# Wurtzite piezoelectric constants from the zincblende constant

**Claim.** Let $e_{14}$ be the zincblende constant. If both tetrahedra of the ideal wurtzite cell respond to a common strain with the zincblende tensor, then

$$e_{33}=\frac{2}{\sqrt3}\,e_{14},\qquad e_{31}=e_{15}=-\frac{1}{\sqrt3}\,e_{14}.$$

A model with two cations and eight bonds gives these ratios in closed form.

## Conventions

- Polarisation at zero macroscopic field: $P_i=\sum_{jk}e_{ijk}\varepsilon_{jk}$, with tensor strain $\varepsilon_{jk}$ and $e_{ijk}=e_{ikj}$.
- Voigt shear strains are $2\varepsilon_{jk}$. Hence $e_{14}=e_{xyz}$ and $e_{15}=e_{xxz}$, with no extra factor 2.
- Unit bond vectors $\mathbf b$ point from cation to anion. The cubic axes are chosen so that one bond points along $[111]$.
- The wurtzite axis $z'$ is parallel to that bond. The other axes are $x'\parallel[\bar1\bar12]$ and $y'\parallel[1\bar10]$. Reversing $z'$ reverses the signs of $e_{33}$, $e_{31}$ and $e_{15}$.

## Model

Take a virtual crystal Al$_x$Ga$_{1-x}$N with $x=$ 0.3: all cations are identical, and all bonds have the same length $d$ and form ideal tetrahedra.

1. Every atom follows the homogeneous strain. To first order a bond lengthens by $d\,(\mathbf b\cdot\varepsilon\,\mathbf b)$.
2. The bond dipole is zero at the unstrained length. Stretching creates the dipole
$$\mathbf p=q\,d\,(\mathbf b\cdot\varepsilon\,\mathbf b)\,\mathbf b .$$
Bond rotation and volume change then contribute at second order.
3. The response charge is the composition average $q=x\,q_{\rm Al}+(1-x)\,q_{\rm Ga}$.

Assumed parameters: $q_{\rm Al}=$ 0.8 and $q_{\rm Ga}=$ 0.5 elementary charges, and $d=$ 0.195 nm. All numbers below belong to this model.

**Volume per cation.** A layer has one cation per area $4d^2/\sqrt3$ and height $4d/3$, in either stacking. Therefore

$$\Omega=\frac{16\,d^3}{3\sqrt3}.$$

Each bond belongs to one cation, so four bonds per cation count every bond once:

$$e_{ijk}=\frac{qd}{\Omega}\,S_{ijk},\qquad S_{ijk}=\sum_{\text{4 bonds}}b_ib_jb_k .$$

## Zincblende: one tetrahedron

In cubic axes the bonds are

$$\frac{(1,1,1)}{\sqrt3},\quad\frac{(\bar1,\bar1,1)}{\sqrt3},\quad\frac{(1,\bar1,\bar1)}{\sqrt3},\quad\frac{(\bar1,1,\bar1)}{\sqrt3}.$$

The product $b_xb_yb_z$ equals $1/(3\sqrt3)$ for each bond. Sums with a repeated index vanish. Hence $S_{xyz}=4/(3\sqrt3)$ and

$$e_{14}=\frac{qd}{\Omega}\,\frac{4}{3\sqrt3}=\frac{q}{4d^2}.$$

The model value is $e_{14}=$ 0.621 C/m².

## Wurtzite: two tetrahedra

In the primed axes the bonds of tetrahedron A are

$$(0,0,1),\quad\left(\tfrac{2\sqrt2}{3},0,-\tfrac13\right),\quad\left(-\tfrac{\sqrt2}{3},\pm\tfrac{\sqrt6}{3},-\tfrac13\right).$$

Tetrahedron B follows from A by a half-turn about $z'$: $(b_{x'},b_{y'},b_{z'})\to(-b_{x'},-b_{y'},b_{z'})$. The wurtzite cell holds one A and one B in the volume $2\Omega$, so its tensor is the mean of the two.

**Axial sum.**

$$S_{z'z'z'}=1+3\left(-\tfrac13\right)^3=\tfrac89 .$$

**Mixed sum.** The three inclined bonds have $\sum b_{x'}^2=\tfrac89+\tfrac29+\tfrac29=\tfrac43$, so

$$S_{z'x'x'}=-\tfrac13\cdot\tfrac43=-\tfrac49 .$$

Both sums contain an even number of transverse indices and are equal in A and B.

**Transverse sum.** For A,

$$S_{x'x'x'}=\left(\tfrac{2\sqrt2}{3}\right)^3-2\left(\tfrac{\sqrt2}{3}\right)^3=\tfrac{4\sqrt2}{9}.$$

It has three transverse indices, changes sign in B and cancels in the mean.

Dividing by $S_{xyz}=4/(3\sqrt3)$ gives the constants in units of $e_{14}$:

| Constant | A | B | Mean | Model value (C/m²) |
|---|---|---|---|---|
| $e_{33}$ | $2/\sqrt3$ | $2/\sqrt3$ | $2/\sqrt3$ | 0.718 |
| $e_{31}$ | $-1/\sqrt3$ | $-1/\sqrt3$ | $-1/\sqrt3$ | −0.359 |
| $e_{15}$ | $-1/\sqrt3$ | $-1/\sqrt3$ | $-1/\sqrt3$ | −0.359 |
| $e_{11}$ | $\sqrt{2/3}$ | $-\sqrt{2/3}$ | 0 | 0 |

The row $e_{11}$ shows why one tetrahedron is too few. Taken alone, A has a transverse constant of 0.507 C/m², which the half-turn symmetry of the wurtzite cell forbids. Two orientations are the smallest set that removes it.

Tetrahedra A and B are compared with their mean, the wurtzite cell, through the longitudinal constant $e(\theta)$: the polarisation along a direction per unit strain along that same direction, which is tilted by $\theta$ from $z'$ towards $x'$. In units of $e_{14}$ the curves do not depend on $q$ or $d$. All three agree along $z'$, whereas along $x'$ A and B have opposite values and the mean vanishes.

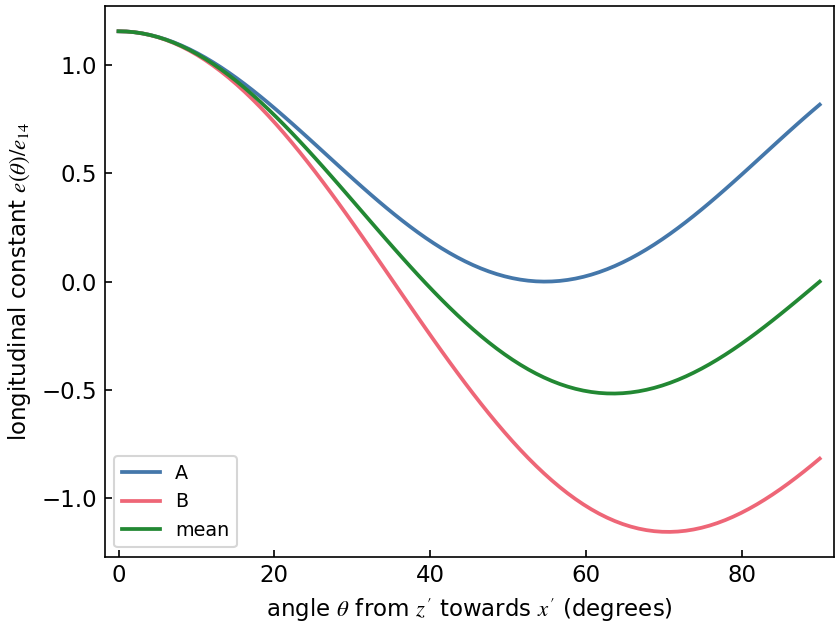

## Comparison with the general statement

Now drop the bond model. Zincblende symmetry $T_d$ leaves one independent constant: $e_{ijk}=e_{14}$ if $i,j,k$ are all different, and zero otherwise. Let $\mathbf n=(1,1,1)/\sqrt3$ and $\mathbf u=(-1,-1,2)/\sqrt6$ be the unit vectors along $z'$ and $x'$. Contraction gives

$$e_{33}=6e_{14}\,n_xn_yn_z=\frac{6}{3\sqrt3}\,e_{14}=\frac{2}{\sqrt3}\,e_{14},$$

$$e_{31}=2e_{14}\,(n_xu_yu_z+n_yu_xu_z+n_zu_xu_y)
=\frac{2e_{14}}{6\sqrt3}\,(-2-2+1)=-\frac{1}{\sqrt3}\,e_{14}.$$

The tensor is unchanged by any permutation of its three indices, so $e_{15}=e_{x'x'z'}=e_{z'x'x'}=e_{31}$.

The half-turn multiplies a component by $-1$ for each transverse index. Averaging therefore keeps these three constants and removes all components with an odd number of transverse indices. What remains is

$$P_{x'}=2e_{15}\varepsilon_{x'z'},\qquad P_{y'}=2e_{15}\varepsilon_{y'z'},$$

$$P_{z'}=e_{31}(\varepsilon_{x'x'}+\varepsilon_{y'y'})+e_{33}\varepsilon_{z'z'} .$$

The bond model gives the same ratios. Its parameters $q$ and $d$ enter through $e_{14}$ alone.

**Premises used:** ideal tetrahedra, equal volume per cation, the same strain in A and B, the zincblende response in each, and zero macroscopic field.

## Use: a layer under biaxial strain

Set $\varepsilon_{x'x'}=\varepsilon_{y'y'}=\varepsilon_\perp$, with zero shear. Since $e_{33}=-2e_{31}$,

$$P_{z'}=\frac{2e_{14}}{\sqrt3}\,(\varepsilon_{z'z'}-\varepsilon_\perp).$$

Equal strain along all three axes gives $P_{z'}=0$. In the bond picture this is the statement $\sum\mathbf b=0$.

Take a tensile strain $\varepsilon_\perp=$ 0.5 % and an assumed contraction ratio $-\varepsilon_{z'z'}/\varepsilon_\perp=$ 0.5. Then:

- $\varepsilon_{z'z'}=$ −0.250 %;
- $P_{z'}=$ −0.00538 C/m², directed along $-z'$;
- the face with outward normal $+z'$ carries the bound charge density $P_{z'}$, equal in magnitude to 3.36 × 10¹² elementary charges per cm².

Summing the eight bond dipoles for this strain and dividing by $2\Omega$ gives the same $P_{z'}$.

## Exercise

A shear $\varepsilon_{x'z'}=$ 0.2 % acts alone. Find $P_{x'}$ for A, for B and for the cell.

**Answer.** The relevant sum $S_{x'x'z'}=-4/9$ has two transverse indices and is equal in A and B. All three results are

$$P_{x'}=2e_{15}\varepsilon_{x'z'}=-\frac{2}{\sqrt3}\,e_{14}\,\varepsilon_{x'z'},$$

which is −0.00144 C/m² in the model.